WIGNER'S LOW-DENSITY LIMIT AND THE WIGNER INTERPOLATION

A uniform electron gas of density n has one length, the radius rₛ of the sphere that holds one electron on average. Hartree atomic units are used: lengths in bohr radii, energies in hartree, and ℏ = m = e = 1. Then

(4π/3) rₛ³ n = 1.

The gas is neutralised by a fixed, uniform positive background. ε denotes the total energy per electron. The aim is the correlation part ε_c of the spin-unpolarised gas as rₛ → ∞, and a formula in rₛ with that limit built in.

Cover the text below each "Predict" line until you have an answer.

STEP 1. ONE ELECTRON IN ITS SPHERE

Premise: at low density the electrons localise, each near the centre of its own neutral cell. The cell is replaced by a sphere of radius rₛ with background charge +1. With its electron at the centre, such a sphere is neutral and spherically symmetric, so by Gauss's law it has no field outside. The model therefore treats the spheres as independent.

At distance r < rₛ from the centre, the background charge enclosed is (r/rₛ)³. It pulls the electron inward with force r/rₛ³. At the surface the potential energy is −1/rₛ. Integrating the force inward from there gives

w(r) = −1/rₛ − ∫ from r to rₛ of (t/rₛ³) dt = −3/(2rₛ) + r²/(2rₛ³).

Predict: is w(0) the whole electrostatic energy of the sphere?

It is not, because the background also repels itself. Build it up shell by shell: the charge (r/rₛ)³ already present meets the shell charge 3r² dr/rₛ³ at distance r. The work is

∫ from 0 to rₛ of (r/rₛ)³ (3r²/rₛ³)(1/r) dr = 3/(5rₛ).

With the electron at rest in the centre, the energy is

−3/(2rₛ) + 3/(5rₛ) = −9/(10rₛ).

STEP 2. ZERO-POINT MOTION

The electron cannot rest at the centre. The term r²/(2rₛ³) is a three-dimensional harmonic potential with ω² = 1/rₛ³.

Predict: which power of rₛ does the zero-point energy carry?

The ground state is ψ ∝ exp(−ωr²/2), with energy 3ω/2. Hence

ε = −9/(10rₛ) + 3/(2rₛ^(3/2)).

Two checks show that this is consistent at large rₛ.

(a) The mean square displacement is 3/(2ω) = (3/2) rₛ^(3/2). Divided by rₛ² it is 3/(2√rₛ), which tends to zero. The density at the surface carries the factor exp(−ωrₛ²) = exp(−√rₛ), so the change of w outside the sphere affects ε by less than any power of 1/rₛ.

(b) Two such orbitals centred 2rₛ apart overlap by exp(−ω(2rₛ)²/4) = exp(−√rₛ). Antisymmetry, and with it the spin arrangement, therefore leaves both terms of ε unchanged.

STEP 3. COMPARISON WITH A BCC LATTICE

Spheres do not fill space, so compare with electrons on a body-centred cubic lattice. Set rₛ = 1, so that the cell volume is Ω = 4π/3 and the cubic edge is A = (8π/3)^(1/3). Ewald's summation, for any η > 0, gives the static energy per electron as

½ [ Σ erfc(ηR)/R + (4π/Ω) Σ exp(−G²/4η²)/G² − 2η/√π − π/(Ωη²) ],

where R runs over the nonzero lattice vectors and G over the nonzero reciprocal vectors. The sum gives −0.896/rₛ once the scale 1/rₛ is restored. The sphere value is −9/(10rₛ).

The lattice vibrations can be bounded without computing their spectrum. Premise: the lattice is stable, so every ω² ≥ 0. Hold all electrons but one fixed. The potential energy V of the free one obeys ∇²V = 4πn = 3/rₛ³ at its site, since the other electrons contribute no Laplacian there. This is the sum of that electron's three diagonal force constants. The trace of the full force-constant matrix equals the sum of all ω², so the mean of ω² over all modes is 1/rₛ³.

Predict: is the mean of ω above or below rₛ^(−3/2)?

The square of a mean does not exceed the mean of the square, so mean ω ≤ rₛ^(−3/2). With three modes per electron and ω/2 for each, the zero-point energy is at most 3/(2rₛ^(3/2)). The sphere's zero-point term is an upper bound for the lattice's.

STEP 4. THE ENERGY OF UNCORRELATED ELECTRONS

Correlation is defined by ε = t_s + ε_x + ε_c. Here t_s and ε_x are the kinetic and exchange energies per electron of the unpolarised Fermi sea of plane waves. The Hartree energy cancels against the background. The Fermi wave number follows from n = k_F³/(3π²):

k_F = (9π/4)^(1/3)/rₛ.

Averaging k²/2 over the Fermi sphere gives

t_s = (3/10) k_F² = 1.10/rₛ².

For exchange, the density matrix of one spin at separation r is

ρ(r) = (2π)⁻³ ∫ over k < k_F of exp(i k·r) d³k = (k_F³/2π²) j₁(x)/x, with x = k_F r,

where j₀ = sin x/x and j₁ = sin x/x² − cos x/x. The two spins contribute equally, so

ε_x = −(1/n) ∫ ρ(r)²/r d³r = −(k_F⁴/(π³n)) ∫ from 0 to ∞ of j₁²/x dx.

Predict: can the last integral be done without tables?

It can. From j₀′ = −j₁ and j₁′ = j₀ − 2j₁/x,

d(j₀² + j₁²)/dx = −4j₁²/x.

The bracket falls from 1 at x = 0 to 0 at infinity, so the integral is 1/4. Inserting n gives Dirac's exchange energy:

ε_x = −3k_F/(4π) = −0.458/rₛ.

STEP 5. THE LOW-DENSITY LIMIT

Subtract:

ε_c = −9/(10rₛ) + 3/(2rₛ^(3/2)) − 1.10/rₛ² + 0.458/rₛ.

Predict: which terms survive in rₛ ε_c as rₛ → ∞?

The zero-point term leaves a remainder of order 1/√rₛ, and the kinetic term one of order 1/rₛ. Both vanish. What survives is

ε_c → −[9/10 − (3/4π)(9π/4)^(1/3)]/rₛ = −0.442/rₛ.

With the bcc static energy in place of 9/10, the coefficient is 0.438. Both round to 0.44.

STEP 6. THE INTERPOLATION

Wigner's form keeps this limit and stays finite at every density:

ε_c(rₛ) = −a/(rₛ + b), with a = 0.44 and b = 7.8.

The limit fixes a. It does not fix b, because rₛ ε_c → −a for any b. The value of b is a given parameter of the formula.

Predict: does the next term at low density also agree with Step 5?

For large rₛ the formula expands as −a/rₛ + ab/rₛ² − …, which has no rₛ^(−3/2) term. Step 5 has one, with coefficient 3/2. The interpolation thus matches the leading term and misses the next.

rₛ varies along the logarithmic axis, and −rₛ ε_c is plotted for the Wigner formula, with a = 0.44 and b = 7.8 held fixed, and for the expression of Step 5. Both curves rise towards nearly the same limit, but the Step 5 curve lies lower and approaches it more slowly because of its rₛ^(−3/2) term in ε_c.

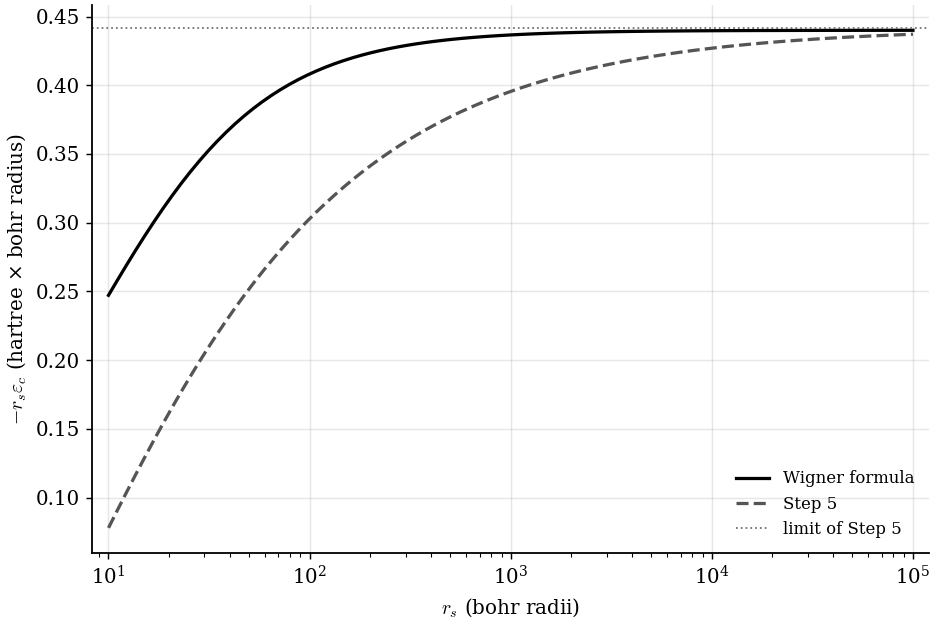

At high density, rₛ → 0, the formula tends to −a/b = −0.0564 hartree, and its expansion contains whole powers of rₛ. A logarithm would show up as a nonzero limit of rₛ dε_c/drₛ. Here

rₛ dε_c/drₛ = a rₛ/(rₛ + b)² → 0.

The theorem of Gell-Mann and Brueckner for the unpolarised gas states that ε_c = [(1 − ln 2)/π²] ln rₛ + O(1) as rₛ → 0. The coefficient of the logarithm is 0.0311 hartree. The Wigner formula has no such term, so its error grows without bound, as |ln rₛ|, in this limit.

STEP 7. COHESIVE ENERGY OF A MODEL MONOVALENT METAL

Now use the formula in the Wigner–Seitz model of a metal. The premises are:

• Each spherical cell of radius rₛ holds one fixed ion and one valence electron.
• The valence density is uniform, with the kinetic, exchange and correlation energies found above.
• The ion acts on the electron with potential energy −1/r for r > r_c and zero for r < r_c.
• Neutral cells do not interact.
• The assumed equilibrium radius is rₛ = 4, and the assumed ionisation energy of the free atom is I = 5 eV.

The electron–ion energy is

∫ from r_c to rₛ of (−1/r)(3r²/rₛ³) dr = −3/(2rₛ) + 3r_c²/(2rₛ³).

Predict: what does the Hartree repulsion of the uniform electron charge add?

It adds 3/(5rₛ), by the same shell integral as in Step 1. The combination −9/(10rₛ) returns. With T = (3/10)(9π/4)^(2/3) and C = 9/10 + (3/4π)(9π/4)^(1/3), the energy per atom, measured from a separated ion and electron, is

E(rₛ) = T/rₛ² − C/rₛ + 3r_c²/(2rₛ³) − a/(rₛ + b).

The core radius follows from dE/drₛ = 0 at the assumed rₛ:

r_c² = (2rₛ⁴/9) [ −2T/rₛ³ + C/rₛ² + a/(rₛ + b)² ].

This gives r_c = 1.74 bohr radii, and the stationary point is a minimum. Inserting r_c² into E gives the equilibrium energy

E = T/(3rₛ²) − 2C/(3rₛ) − a(2rₛ + 3b)/[3(rₛ + b)²].

The separate contributions to E, in eV per atom, are:

Kinetic: +1.88
Electrostatic, point ion: −6.12
Core correction: +1.94
Exchange: −3.12
Correlation: −1.01
Sum: −6.43

The free atom has energy −I on the same scale. The cohesive energy is therefore

E_coh = −I − E = 1.43 eV per atom.

Predict: how much of this disappears if ε_c is dropped at the same rₛ and r_c?

The atom has one valence electron and hence no valence correlation energy, so the whole correlation term of the metal counts towards cohesion. Without it, 0.419 eV remains. In this model the Wigner term supplies 71 percent of the cohesive energy, more than half. These values belong to the model metal and rest on the assumed rₛ and I.